Early stress growth at a junction of unequal wires: a square-root law carried too far

At a junction of two wires with unequal diffusivities, the change of stress due to electromigration first grows as the square root of time. Section 2 uses this law to predict a void where a narrow copper line joins a wide one, and that prediction is wrong. It applies the law after the diffusion length has outgrown the shorter arm. With the arm lengths included, the same model gives a junction stress that peaks early, falls below its starting value and never reaches the void threshold.

1. Model and conventions

Straight arms, labelled i, meet at one node. Arm i has cross-section Aᵢ and length Lᵢ, and its coordinate x runs from the node (x = 0) to the far end (x = Lᵢ). The stress σ is hydrostatic and positive in tension. At t = 0, when a constant current is switched on, it has the uniform value σ_T. We write u = σ − σ_T for the change of stress and u₀(t) for its value at the node.

The temperature T is uniform and constant. All arms share one effective modulus B, one atomic volume Ω, one resistivity ρ and one effective charge number Z*, taken positive. Each arm has its own atomic diffusivity Dᵢ, averaged over the cross-section so that it includes the interface path, and independent of stress.

The current density jᵢ counts as positive when electrons flow away from the node. The electron wind pushes an atom along the electron flow with the force eZ*ρjᵢ, where e is the elementary charge. A stress gradient adds the force Ω ∂u/∂x, which points towards higher tension. With 1/Ω atoms per unit volume and the Einstein mobility Dᵢ/(k_B T), the atomic flux is

Jᵢ = [Dᵢ/(k_B T)] (∂uᵢ/∂x + Gᵢ), with Gᵢ = eZ*ρjᵢ/Ω.   (1)

The drive Gᵢ is a stress per unit length and has the sign of jᵢ. Removing a small fraction of the atoms from a confined volume raises the tension by B times that fraction, so ∂u/∂t = BΩ ∂J/∂x. Because Gᵢ is constant along an arm, this gives Korhonen's equation,

∂uᵢ/∂t = κᵢ ∂²uᵢ/∂x², with κᵢ = DᵢBΩ/(k_B T).   (2)

We call ℓᵢ = √(κᵢt) the diffusion length of arm i.

The node is a point that stores no atoms. The stress is continuous there, and the atomic currents AᵢJᵢ add up to zero. Equation (1) can be written Jᵢ = κᵢ(∂uᵢ/∂x + Gᵢ)/(BΩ), and the shared factor BΩ drops out of the balance:

uᵢ(0, t) = u₀(t) and Σ Aᵢκᵢ (∂uᵢ/∂x + Gᵢ) = 0 at x = 0.   (3)

Each far end is a barrier that passes current and blocks atoms:

∂uᵢ/∂x + Gᵢ = 0 at x = Lᵢ.   (4)

Two abbreviations will recur. The source strength Sᵢ = AᵢκᵢGᵢ measures how fast the wind carries atoms from the node into arm i. The weight Yᵢ = Aᵢ√κᵢ measures how strongly that arm relieves a stress at the node.

The test structure

Arm 1 is a narrow copper line, 50 nm wide and 20 µm long. Arm 2 is a wide line, 200 nm wide and 40 µm long. Both are 100 nm thick and are held at 600 K. A current of 0.15 mA flows, with the electrons passing from the wide line through the node into the narrow line. Hence j₁ = 3 MA/cm² and j₂ = −0.750 MA/cm², and conservation of charge gives A₂G₂ = −A₁G₁.

For B we assume rigid confinement and take the bulk modulus of copper, (C₁₁ + 2C₁₂)/3. The compiled room-temperature values C₁₁ = 168.3 GPa and C₁₂ = 121.2 GPa (Blaschke) give B = 136.9 GPa, which we assume to hold at the working temperature.

The remaining parameters are assumed, so the results belong to this model line:

Atomic volume: Ω = 0.012 nm³
Resistivity: ρ = 3 × 10⁻⁸ Ω·m
Effective charge number: Z* = 1
Diffusivity of the narrow line, with its fast interface path: D₁ = 1.6 × 10⁻¹⁷ m²/s
Diffusivity of the wide line: D₂ = 10⁻¹⁸ m²/s
Initial stress: σ_T = 100 MPa
Stress at which a void nucleates: σ_c = 500 MPa

A void therefore needs a rise of Δ = σ_c − σ_T = 400 MPa. The derived quantities are

κ₁ = 3.17 × 10⁻¹⁵ m²/s and κ₂ = 1.98 × 10⁻¹⁶ m²/s,
G₁ = 12.0 MPa/µm and G₂ = −3.00 MPa/µm.

The diffusivity ratio is ε = κ₂/κ₁ = 1/16 and the area ratio is A₂/A₁ = 4. These ratios make Y₁ = Y₂, a choice that will let us solve the finite structure with a plain cosine series.

2. The wrong attempt

The question is whether a void nucleates at the junction, and when. The answer reached in this section is wrong.

Line A. Treat each arm as a half-line and try the profile

uᵢ(x, t) = 2C√t ierfc(x/(2ℓᵢ)),   (5)

where ierfc z = exp(−z²)/√π − z erfc z. This function has the derivative −erfc z and the value 1/√π at z = 0. The profile solves (2), vanishes as t → 0 and has the same value 2C√(t/π) at the node in every arm. Its slope at the node is −C/√κᵢ, so the balance (3) reads Σ Sᵢ − C Σ Yᵢ = 0. Solving for C gives the square-root law

σ − σ_T = u₀ = 2√(t/π) [Σ AᵢκᵢGᵢ]/[Σ Aᵢ√κᵢ].   (6)

Line B. In the test structure the numerator is A₁G₁(κ₁ − κ₂) and the denominator is 2A₁√κ₁. Therefore

u₀ = (1 − ε) G₁ √(κ₁t/π).   (7)

The wind alone would remove atoms from the node through the narrow line faster than it supplies them through the wide line (S₁ > |S₂|), so the tension rises. After one hour the rise is 21.5 MPa.

Line C. Set u₀ = Δ in (7) and solve for the time:

t_w = πΔ²/[(1 − ε)² G₁² κ₁] = 347 h.   (8)

Line D, the wrong answer. The junction reaches 500 MPa after 347 h and a void nucleates there. Since (7) grows without limit, any smaller current would also produce a void, at a time proportional to the inverse square of the current.

3. The symptom

The answer contains neither L₁ nor L₂. It would predict the same void for arms of any length, although a short blocked arm can build a back stress that stops its flux. We can turn this suspicion into a contradiction without solving the time-dependent problem.

Start with the steady state. There the flux is uniform along each arm, and (4) makes it zero. The profile is thus the straight line u∞ = U − Gᵢx, where U is the steady value at the node. No atoms leave the structure, so Σ Aᵢ ∫uᵢ dx keeps its initial value of zero. This gives Σ Aᵢ(ULᵢ − GᵢLᵢ²/2) = 0, or

U = [Σ AᵢGᵢLᵢ²]/[2 Σ AᵢLᵢ].   (9)

For the test structure,

U = A₁G₁(L₁² − L₂²)/[2(A₁L₁ + A₂L₂)] = −40.1 MPa.

The junction ends below its initial stress, while the attempt has it rising for ever. The early sign is set by κ₁ − κ₂ and the final sign by L₁ − L₂, and here the two differ.

A negative final value still leaves room for a large transient, so we also need a ceiling. The difference v = u − u∞ obeys (2), and it obeys (3) and (4) with every Gᵢ set to zero. Let M be the largest value of v at t = 0, and let p equal v − M where that is positive and zero elsewhere. Multiply the equation for v by 2Aᵢp, integrate by parts and add the arms. The boundary terms vanish at the far ends and cancel at the node, leaving

d/dt Σ Aᵢ ∫p² dx = −2 Σ Aᵢκᵢ ∫(∂p/∂x)² dx ≤ 0.

The sum on the left starts at zero and cannot be negative, so it stays zero. Thus v never exceeds M.

Initially v = −u∞, so M is minus the lowest value of the steady profile. That lowest value lies at the far end of the narrow line and equals U − G₁L₁. It follows that u ≤ u∞ + G₁L₁ − U at every point and time. At the node, where u∞ = U,

u₀(t) ≤ G₁L₁ = 240 MPa.   (10)

The attempt claims a rise of 400 MPa at the junction. That exceeds a ceiling derived from the same equations, so the attempt cannot describe the structure.

4. The faulty line

Lines A and B are correct for half-lines. Line C is the faulty one: it uses their result for the finite structure at the time t_w without comparing the diffusion lengths with the arms. At that time

ℓ₁ = 62.9 µm, against L₁ = 20 µm,
ℓ₂ = 15.7 µm, against L₂ = 40 µm.

The diffusion length in the narrow line is 3.15 times the length of the line. The profile (5) then relies on metal beyond the barrier to receive the atoms taken from the node.

The flux shows this directly. Inserting (5) into (1) at x = L₁ and dividing by the flux that the wind alone would drive gives

J₁(L₁)/J_wind = 1 − [(1 − ε)/2] erfc(L₁/(2ℓ₁)).

At t_w this ratio is 0.615, whereas the barrier requires zero. The half-line profile violates (4) from the start. What the derivation lacks is the time at which that violation begins to matter at the node.

Each arm has its own time scale τᵢ = Lᵢ²/κᵢ, at which ℓᵢ equals Lᵢ. Here τ₁ = 35.0 h and τ₂ = 2241 h. The narrow line is both shorter and faster, so its far end makes itself felt first. A check on the wide line alone would miss the fault, because t_w lies between τ₁ and τ₂.

5. The mended derivation

Keeping the far ends

Let û(x, s) be the Laplace transform of u in time, and put qᵢ = √(s/κᵢ). Since u starts at zero, (2) becomes ∂²ûᵢ/∂x² = qᵢ²ûᵢ, and (4) becomes ∂ûᵢ/∂x = −Gᵢ/s at x = Lᵢ. The solution that takes the value û₀ at the node is

ûᵢ = [û₀ cosh(qᵢ(Lᵢ − x)) − (Gᵢ/(s qᵢ)) sinh(qᵢx)]/cosh(qᵢLᵢ).   (11)

Its slope at the node is −û₀qᵢ tanh(qᵢLᵢ) − (Gᵢ/s) sech(qᵢLᵢ). Insert this into the transform of (3), use Aᵢκᵢqᵢ = Yᵢ√s, and solve for the node value:

û₀ = s^(−3/2) [Σ Sᵢ(1 − sech(qᵢLᵢ))]/[Σ Yᵢ tanh(qᵢLᵢ)].   (12)

This holds for any number of arms and any weights Yᵢ.

Early times correspond to large s. When every qᵢLᵢ is large, each sech tends to zero and each tanh to one. The transform becomes s^(−3/2) ΣSᵢ/ΣYᵢ, and since s^(−3/2) is the transform of 2√(t/π), we recover (6). The square-root law is thus the early-time limit of the finite problem.

Late times correspond to small s. Then 1 − sech(qᵢLᵢ) tends to sLᵢ²/(2κᵢ) and tanh(qᵢLᵢ) tends to Lᵢ√(s/κᵢ). The product sû₀ tends to the steady value (9).

The first signal from a far end

To see how the early limit is left, write wᵢ = exp(−qᵢLᵢ). Then

sech(qᵢLᵢ) = 2wᵢ/(1 + wᵢ²) and tanh(qᵢLᵢ) = (1 − wᵢ²)/(1 + wᵢ²).

To first order in the wᵢ, each Sᵢ in the numerator of (12) is multiplied by 1 − 2wᵢ and the denominator remains ΣYᵢ. For a ≥ 0, s^(−3/2) exp(−a√s) is the transform of 2√t ierfc(a/(2√t)). Inverting term by term gives

u₀ ≈ 2√(t/π) [Σ Sᵢ(1 − Eᵢ)]/[Σ Yᵢ], with Eᵢ = 2√π ierfc(Lᵢ/(2ℓᵢ)).   (13)

Each far end sends back a signal opposite in sign to the source strength of its own arm. In the narrow line, atoms pile up against the barrier, and the resulting drop in stress spreads back to the node. The factor Eᵢ is 0.00347 at ℓᵢ = Lᵢ/4, 0.178 at ℓᵢ = Lᵢ/2 and 0.708 at ℓᵢ = Lᵢ. The correction is therefore already large when the diffusion length equals the arm.

The test structure at all times

For Y₁ = Y₂ we can solve directly for v = u − u∞. Define aᵢ = Lᵢ/√κᵢ and a stretched coordinate y that runs through both arms:

y = (L₁ − x)/√κ₁ in the narrow line, and y = a₁ + x/√κ₂ in the wide line.

The narrow far end is at y = 0, the node at y = a₁ and the wide far end at y = ma₁, where m = 1 + a₂/a₁ = 9.

In both arms (2) becomes ∂v/∂t = ∂²v/∂y². The node balance says that Y₁ times the slope ∂v/∂y on the narrow side equals Y₂ times the slope on the wide side. With equal weights the slope is continuous, and v diffuses as in one uniform rod with closed ends. Its modes are cos(kₙy), with kₙ = nπ/(ma₁), and they decay as exp(−kₙ²t).

The initial condition is v = −u∞. Its mean over y is zero by (9), because Aᵢ|dx| = Yᵢ|dy|, so there is no constant mode. For n ≥ 1, one integration by parts gives the amplitudes

cₙ = −[2/(ma₁)] ∫u∞ cos(kₙy) dy = [2/(ma₁kₙ)] ∫(du∞/dy) sin(kₙy) dy,

with both integrals taken over the whole rod. The slope du∞/dy is G₁√κ₁ in the narrow line and −G₂√κ₂ = εG₁√κ₁ in the wide line. With φ = π/m, the integral yields

cₙ = G₁L₁ [2m/(n²π²)] [1 − cos(nφ) + ε(cos(nφ) − (−1)ⁿ)].

At the node kₙy = nφ, so the mended result is

u₀(t) = U + Σ cₙ cos(nφ) exp(−n²π²t/(m²τ₁)),   (14)

where the sum runs over n = 1, 2, 3, … The values below use 80 terms.

The two routes can be compared at ℓ₁ = L₁/2. The series (14) gives 51.6 MPa and the first-order form (13) gives 51.5 MPa. The square-root law gives 63.6 MPa.

6. The size of the error

The table lists the change of stress at the junction from the square-root law (7) and from the finite-arm solution (14). The fifth row is the time t_w of the wrong answer.

ℓ₁/L₁ | t (h) | Square-root law (MPa) | Finite arms (MPa) | Excess (MPa)
1/4 | 2.19 | 31.8 | 31.7 | 0.1
1/2 | 8.75 | 63.6 | 51.6 | 12.0
1 | 35.0 | 127.1 | 42.5 | 84.6
2 | 140 | 254.2 | 8.7 | 245.6
3.15 | 347 | 400.0 | -17.5 | 417.5
8 | 2241 | 1016.9 | -40.0 | 1056.9

The square-root law is 1 % too high at ℓ₁ = 0.28 L₁, which is reached after 2.75 h. It is 10 % too high at ℓ₁ = 0.41 L₁, after 5.86 h. When the diffusion length equals the narrow arm, the law overstates the rise by a factor of 2.99. The attempt used it at a time 126 times as long as the 1 % window.

According to (14), the rise passes through a maximum of 53.0 MPa after 12.5 h, at ℓ₁ = 0.60 L₁. This is 13 % of the rise needed for a void. The junction stress then falls, returns to σ_T after 189 h and tends to 59.9 MPa.

At the predicted failure time the junction stress is 82.5 MPa, where the attempt claimed 500 MPa. The error is 418 MPa, and the change of stress has the wrong sign.

How long does the square-root law follow the stress at the junction? The plot compares (7) with (14) for the test structure at 0.15 mA and 600 K, on a logarithmic time axis that ends near t_w = 347 h. The curves agree for the first few hours, but the finite-arm result turns down before τ₁ and later falls below zero, while the square-root law climbs through the ceiling G₁L₁ = 240 MPa to reach Δ = 400 MPa at t_w.

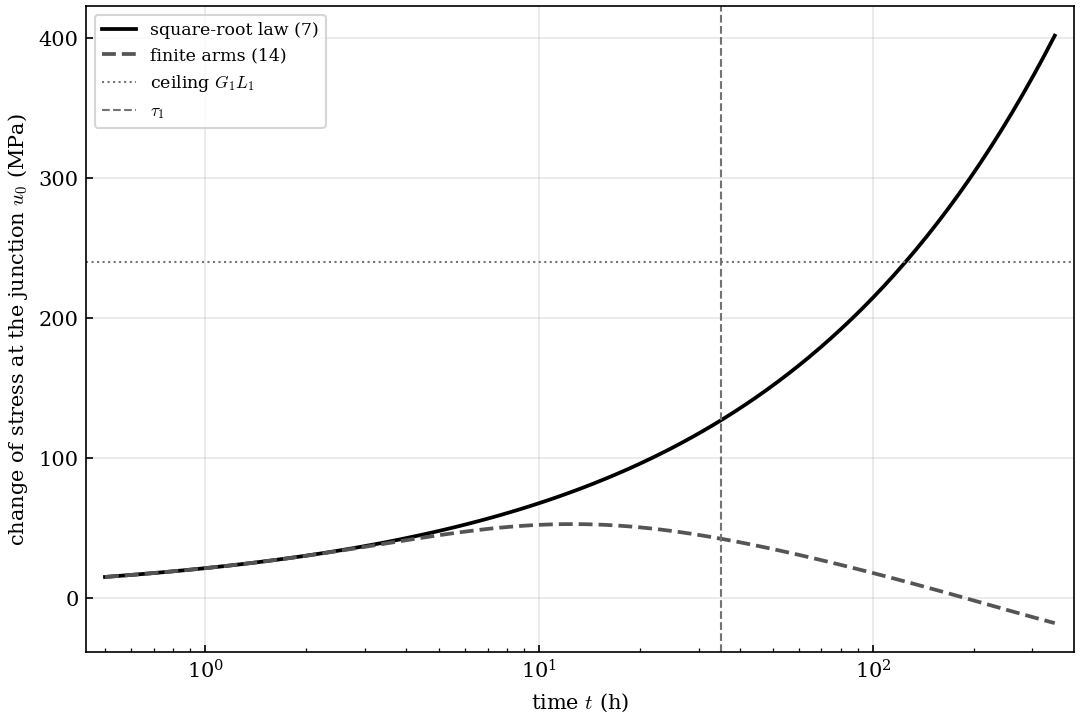

The error in lifetime cannot be expressed as a factor, because by (10) the junction never reaches the threshold. The bound of Section 3 also covers the rest of the structure. The steady profile is highest at the far end of the wide line, where u∞ = U + |G₂|L₂ = 80.1 MPa. Hence, at every point and time,

u ≤ G₁L₁ + |G₂|L₂ = 360 MPa.

This is below Δ = 400 MPa. The mended answer is that no void nucleates anywhere in the model structure at this current.

The second claim of Line D fails as well. The equations are linear, so a smaller current scales down u and its ceiling in proportion and leaves τ₁ and τ₂ unchanged. Halving the current multiplies t_w by four while the 1 % window stays where it was. Extrapolating (8) to lower currents therefore moves it further outside its range.

7. Using the law within its range

Equation (6) rests on a uniform initial stress, constant currents, a shared modulus, constant diffusivities, a node that stores no atoms, and ℓᵢ ≪ Lᵢ in every arm. A nucleation time obtained from it has to be tested against the last premise.

To do so, evaluate ℓᵢ = √(κᵢt) for each arm at the predicted time and form the factors Eᵢ. By (13), the first-order fractional correction to the stress is −[Σ SᵢEᵢ]/[Σ Sᵢ]. The denominator matters: when the source strengths of the arms nearly cancel, a given Eᵢ produces a larger fractional correction. The 1 % limit of 0.28 L₁ thus belongs to this structure and has to be recomputed for another.

If any ℓᵢ is comparable with its arm or longer, the junction stress follows from (12), which keeps the far ends, and its final value follows from (9).